High-energy photoionisation of a hydrogen-like 1s state

1. Premises and conventions

A one-electron ion in its ground state absorbs a photon of energy ħω and ejects its electron. We derive the cross section for this process and the angular distribution of the ejected electrons. SI units are used. The electron has mass m and charge −e, the fine-structure constant is α = e²/(4πε₀ħc), and the Bohr radius is a₀ = ħ/(mcα). The letters r, p, q, Q and A denote vectors in scalar products and vector equations, and magnitudes elsewhere; x̂ and ẑ are unit vectors. There are four premises.

(P1) The electron is a nonrelativistic particle without spin, bound to a fixed point nucleus of charge Ze. Its Hamiltonian is H₀ = p²/2m − Ze²/(4πε₀r). The initial state is the 1s state, of energy −I:

ψ(r) = (πa³)^(−1/2) e^(−r/a),   a = a₀/Z,   I = ħ²/(2ma²) = (Zα)²mc²/2.   (1)

(P2) The radiation is a classical plane wave that travels along z and is polarised along x. In the Coulomb gauge its vector potential is A = A₀ x̂ cos(kz − ωt), with k = ω/c. It is treated to first order in A₀.

(P3) In the transition matrix element, the continuum eigenstate of H₀ with asymptotic momentum ħq is replaced by the plane wave L^(−3/2) e^(iq·r), normalised in a periodic cube of side L ≫ a. Its energy is E = ħ²q²/2m and its speed is v = ħq/m.

(P4) The photon energy satisfies I ≪ ħω ≪ mc². By (1), such a range exists when (Zα)² ≪ 1.

The direction of emission is given by the polar angle θ, measured from the beam, and the azimuth φ, measured from the polarisation. Thus q_x = q sin θ cos φ and q_z = q cos θ.

2. Transition rate and cross section

The wave couples to the electron through the replacement p → p + eA, which adds (e/2m)(p·A + A·p) + e²A²/2m to H₀. The last term is of second order in A₀ and is dropped by (P2). Since ∇·A = 0, the operators p·A and A·p are equal. Writing the cosine as a sum of exponentials gives the perturbation

H′(t) = U e^(−iωt) + U† e^(iωt),   U = (eA₀/2m) e^(ikz) p_x.   (2)

Let it act from t = 0. To first order, the amplitude of a continuum state f of energy E is

c_f(t) = −(i/ħ) ∫₀ᵗ [U_fi e^(i(E + I − ħω)t′/ħ) + (U†)_fi e^(i(E + I + ħω)t′/ħ)] dt′,

where i labels the 1s state. The frequency in the second term has no zero for E > 0, so its integral stays bounded and gives no probability that grows in proportion to t. With Δ = E + I − ħω, the first term gives

|c_f|² = |U_fi|² sin²(Δt/2ħ)/(Δ/2)².

As a function of Δ, the factor multiplying |U_fi|² is a peak with a width of order ħ/t and with area 2πt/ħ. We take t long enough that |U_fi|² and the density of final states vary little across this peak, and A₀ small enough that the total ionisation probability at time t is still much less than 1. In the sum over final states the factor then acts as (2πt/ħ) δ(Δ). The probability grows linearly in time, at the rate given by the golden rule,

dW = (2π/ħ) |U_fi|² dρ,   E = ħω − I.   (3)

Here dρ is the number of final states per unit energy with q in the solid angle dΩ. The periodic cube has one state per volume (2π/L)³ of q space, so the element q² dq dΩ holds L³q² dq dΩ/(8π³) states. Dividing by dE = ħ²q dq/m gives

dρ = L³ m q dΩ/(8π³ħ²).   (4)

The electric field −∂A/∂t has amplitude ωA₀, so the mean energy flux of the wave is ε₀cω²A₀²/2. Division by ħω gives the photon flux J, and the cross section is defined as the rate per unit photon flux:

J = ε₀cωA₀²/(2ħ),   dσ = dW/J.   (5)

3. The matrix element

By (2) and (P3),

U_fi = (eA₀/2m) L^(−3/2) ∫ e^(−iq·r) e^(ikz) (−iħ ∂ψ/∂x) d³r.

Because L ≫ a and ψ decays exponentially, we extend the integral over all space and integrate by parts without a surface term. The factor e^(ikz) does not depend on x, so the derivative acts on e^(−iq·r) and turns p_x into the number ħq_x:

U_fi = (eA₀/2m) L^(−3/2) ħq_x Φ(Q),   Φ(Q) = ∫ e^(−iQ·r) ψ(r) d³r,   Q = q − kẑ.   (6)

The transition therefore picks out the Fourier component of the bound state with momentum ħQ, which together with the photon momentum ħkẑ makes up the final momentum ħq.

To evaluate Φ, take the polar axis of r along Q. The angular integral of e^(−iQ·r) is 4π sin(Qr)/(Qr), which leaves

Φ(Q) = (4π/Q)(πa³)^(−1/2) ∫₀^∞ r e^(−r/a) sin(Qr) dr.

The radial integral is the imaginary part of ∫₀^∞ r e^(−(1/a − iQ)r) dr = (1/a − iQ)^(−2), and so equals 2Qa³/(1 + Q²a²)². Hence

Φ(Q) = 8√π a^(3/2)/(1 + Q²a²)².   (7)

4. The differential cross section

Insert (4) and (6) into (3) and divide by the flux (5). The side L and the amplitude A₀ cancel:

dσ/dΩ = e² q q_x² Φ²/(8π²ε₀mcω) = αħ q q_x² Φ²/(2πmω).

With (7) and q_x = q sin θ cos φ this becomes

dσ/dΩ = 32α (ħ/mω) (qa)³ sin²θ cos²φ/(1 + Q²a²)⁴.   (8)

We now introduce three dimensionless quantities,

ξ = ħω/I = 2ma²ω/ħ,   β = v/c = ħq/(mc),   η = ħω/(2mc²).   (9)

Dividing the energy condition in (3) by I gives q²a² = ξ − 1. The definitions (9) give directly ħ/(mω) = 2a²/ξ, ξβ = 2qka² and ξη = k²a². Since Q² = q² − 2qk cos θ + k², it follows that

1 + Q²a² = ξ − ξβ cos θ + ξη = ξ(1 + η − β cos θ).   (10)

Substitution in (8) yields

dσ/dΩ = 64αa² (ξ − 1)^(3/2) ξ^(−5) sin²θ cos²φ/(1 + η − β cos θ)⁴.   (11)

This follows from (P1) to (P3) for ħω > I; the inequalities (P4) have not yet been used. The terms β cos θ and η both come from the photon momentum, and both are absent if e^(ikz) is replaced by 1, which is the dipole approximation.

The three parameters are not independent. From mv²/2 = ħω − I we have β² = 4η(1 − 1/ξ), and from (1) we have 4η/ξ = 2I/(mc²) = (Zα)². Therefore

(1 + η)² − β² = (1 − η)² + (Zα)².

The right side is positive, so the ratio w = β/(1 + η) is less than 1 and the denominator of (11) has no zero.

5. The total cross section

The integral of cos²φ over the azimuth is π. With u = cos θ, the polar integral is (1 + η)^(−4) times the integral of (1 − u²)/(1 − wu)⁴ from −1 to 1. Substitute u = (y + w)/(1 + wy), which maps the interval −1 ≤ y ≤ 1 monotonically onto −1 ≤ u ≤ 1. Then

1 − u² = (1 − w²)(1 − y²)/(1 + wy)²,

1 − wu = (1 − w²)/(1 + wy),

du = (1 − w²) dy/(1 + wy)².

The powers of 1 + wy cancel, and

(1 − u²) du/(1 − wu)⁴ = (1 − y²) dy/(1 − w²)².   (12)

The integral of 1 − y² from −1 to 1 is 4/3. The angular factor of (11) thus integrates to (4π/3)/[(1 + η)² − β²]², and the total cross section for a plane-wave final state is

σ = (256π/3) αa² ξ^(−7/2) (1 − 1/ξ)^(3/2)/[(1 − η)² + (Zα)²]².   (13)

6. The high-energy limit

Premise (P4) states that 1/ξ ≪ 1 and η ≪ 1. Since (Zα)² = 4η/ξ is of second order in these quantities, the factors that follow ξ^(−7/2) in (13) expand as 1 − 3/(2ξ) + 4η + …. The leading term of the cross section is

σ₀ = (256π/3) α (a₀/Z)² (I/ħω)^(7/2).   (14)

In the angular distribution, β ≈ 2√η is of lower order than η. We therefore keep β in (11) while dropping 1/ξ and η, and obtain

dσ/dΩ = 64α (a₀/Z)² (I/ħω)^(7/2) sin²θ cos²φ/[1 − (v/c) cos θ]⁴.   (15)

By (12), the integral of (15) is σ₀/(1 − β²)², which agrees with (14) through first order in β. This is the order to which (15) is meant, since the discarded η is of order β². Premise (P1) itself omits a term of that relative order, as the expansion of the relativistic kinetic energy shows:

(m²c⁴ + ħ²q²c²)^(1/2) − mc² = (ħ²q²/2m)(1 − β²/4 + …).

The terms of order η in (11) and (13) are accordingly those of the nonrelativistic model.

To display the dependence on the nuclear charge, write I = Z²I₁ with I₁ = α²mc²/2. Then

σ₀ = (256π/3) α a₀² Z⁵ (I₁/ħω)^(7/2).   (16)

Both exponents can be traced to their sources. Under (P4), qa ≫ 1 and k/q = 2η/β ≈ β/2 ≪ 1, so (7) gives Φ² ≈ 64π/(a⁵q⁸). The factor a^(−5) in this high-momentum tail supplies Z⁵. The tail also supplies q^(−8), the coupling q_x² supplies q², the density of states supplies q, and the photon flux supplies 1/ω. As q is proportional to ω^(1/2) in this limit, the product q^(−5)/ω is proportional to ω^(−7/2).

7. The angular distribution

The factor sin²θ cos²φ equals (q_x/q)². No electrons are emitted in the plane perpendicular to the polarisation, which contains the beam axis. For unpolarised light we average over two orthogonal polarisations; this replaces cos²φ by (cos²φ + sin²φ)/2 = 1/2 and leaves the total cross section unchanged.

In the dipole approximation the emission peaks along the polarisation and is symmetric under θ → π − θ. The photon momentum removes this symmetry: by (10), Q is smaller for forward than for backward emission, and by (7) the bound state has a larger amplitude at smaller Q. At fixed φ, the distribution (11) is proportional to (1 − u²)/(1 − wu)⁴. Its derivative vanishes where −2u(1 − wu) + 4w(1 − u²) = 0, that is, where wu² + u − 2w = 0. The root between 0 and 1 locates the maximum:

cos θ_max = 4w/[1 + (1 + 8w²)^(1/2)].   (17)

The forward hemisphere u > 0 corresponds to y > −w. By (12), the fraction of the electrons emitted into it is 3/4 of the integral of 1 − y² from −w to 1:

P_forward = 1/2 + 3w/4 − w³/4.   (18)

To first order in v/c these results read cos θ_max = 2v/c and P_forward = 1/2 + 3v/(4c). At that order the photon momentum tilts the distribution forward and does not change the total.

8. The Coulomb field in the final state

To find what (P3) leaves out, we remove that premise while working in the dipole approximation. The operator in (2) is then proportional to p_x, and p_xψ = (iħ/a)(x/r)ψ has angular momentum l = 1. By the orthogonality of spherical harmonics, the matrix element selects the p wave of the final state.

The continuum eigenstate of H₀ has the partial-wave expansion of the plane wave, with each spherical Bessel function j_l(qr) replaced by F_l(qr)/(qr) times a constant phase factor. Here F_l is the regular Coulomb function, normalised to unit amplitude at large r. With a single partial wave the phase drops out of |U_fi|². For l = 1 in the attractive field,

F₁(qr) = C (qr)² e^(−iqr) M(2 + iν, 4, 2iqr),   9C² = 2πν(1 + ν²)/(1 − e^(−2πν)),   (19)

where M is Kummer's confluent hypergeometric function and ν = Zα/β = 1/(qa) measures the strength of the field. Setting ν = 0 in (19), at fixed q, gives C = 1/3 and restores j₁(qr). The matrix element is proportional to the radial integral

K(ν) = ∫₀^∞ r² e^(−r/a) [F₁(qr)/(qr)] dr = Cq ∫₀^∞ r³ e^(−sr) M(2 + iν, 4, 2iqr) dr,

with s = 1/a + iq. Kummer's series is M(b, 4, λr) = Σₙ (b)ₙ(λr)ⁿ/[(4)ₙ n!], where (b)ₙ = b(b + 1)…(b + n − 1). Since ∫₀^∞ r^(n+3) e^(−sr) dr = 6(4)ₙ/s^(n+4), integration term by term leaves a binomial series:

∫₀^∞ r³ e^(−sr) M(b, 4, λr) dr = 6s^(−4)(1 − λ/s)^(−b).

This step holds for Re s > |λ|. For imaginary λ both sides are analytic throughout Re s > 0, so the identity extends to that half-plane. Put b = 2 + iν, λ = 2iq and s = |s|e^(iχ), with χ = arctan(qa). Then 1 − λ/s = e^(−2iχ), the phases cancel, and

K(ν) = 6Cq |s|^(−4) e^(−2νχ).   (20)

The Coulomb field multiplies the dipole cross section by G = [K(ν)/K(0)]², the ratio being taken at fixed q and a. Using χ = arctan(1/ν),

G = 2πν(1 + ν²) e^(−4ν arctan(1/ν))/(1 − e^(−2πν)).   (21)

The plane-wave dipole cross section is the integral of (11) with its denominator set to 1, namely σ₀(1 − 1/ξ)^(3/2). The dipole cross section with the Coulomb final state is therefore

σ_C = σ₀ (1 − 1/ξ)^(3/2) G,   ν = (ξ − 1)^(−1/2).   (22)

For small ν, the factor 2πν/(1 − e^(−2πν)) is 1 + πν + … and the exponential in the numerator of (21) is 1 − 2πν + …, so G = 1 − πν + O(ν²). Thus σ_C/σ₀ tends to 1 as I/ħω tends to 0: within the dipole approximation, the plane wave gives the correct leading term. The first relative correction is −π(I/ħω)^(1/2).

9. Numerical illustration: Li²⁺ at 5 keV

Take Z = 3 and ħω = 5 keV. Equation (1) gives a = 0.0176 nm and I = 122.5 eV, so the electron leaves with E = 4.88 keV. The two small parameters of (P4) are 1/ξ = 0.0245 and η = 0.00489, and the speed of the electron is given by β = 0.138.

The high-energy formula (14) gives

σ₀ = 1.40 × 10⁻²³ cm².

The unexpanded plane-wave result (13) is σ = 1.37 × 10⁻²³ cm², which is lower by 1.8 %.

With w = 0.137, equation (17) puts the maximum of the emission at θ_max = 74.6°, tilted from the polarisation direction towards the beam by 15.4°. By (18), a fraction 0.602 of the electrons goes into the forward hemisphere.

The Coulomb parameter is ν = 0.158. Equations (21) and (22) give G = 0.661 and σ_C = 8.91 × 10⁻²⁴ cm², so σ₀ exceeds the Coulomb dipole cross section by a factor of 1.57. At this energy the Coulomb field in the final state changes the cross section by more than the terms dropped between (13) and (14): its first-order term has the size πν = 0.498, against 3/(2ξ) = 0.0367 and 4η = 0.0196 for those terms.

The cross section divided by σ₀ is plotted against the photon energy for Z = 3, with the example at 5 keV marked. The plane-wave result (13) stays close to σ₀ and crosses it near the energy at which the terms 3/(2ξ) and 4η cancel. The Coulomb dipole result (22) lies well below σ₀ throughout this range and rises only slowly, while its first-order form 1 − π(I/ħω)^(1/2) approaches it from below.

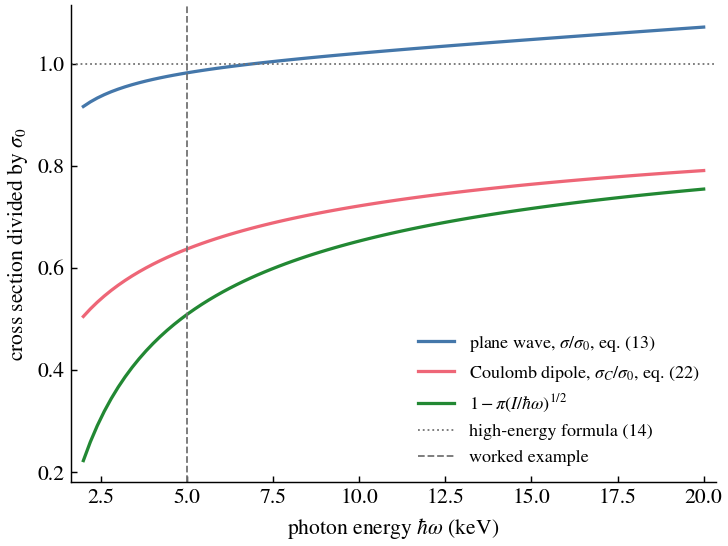

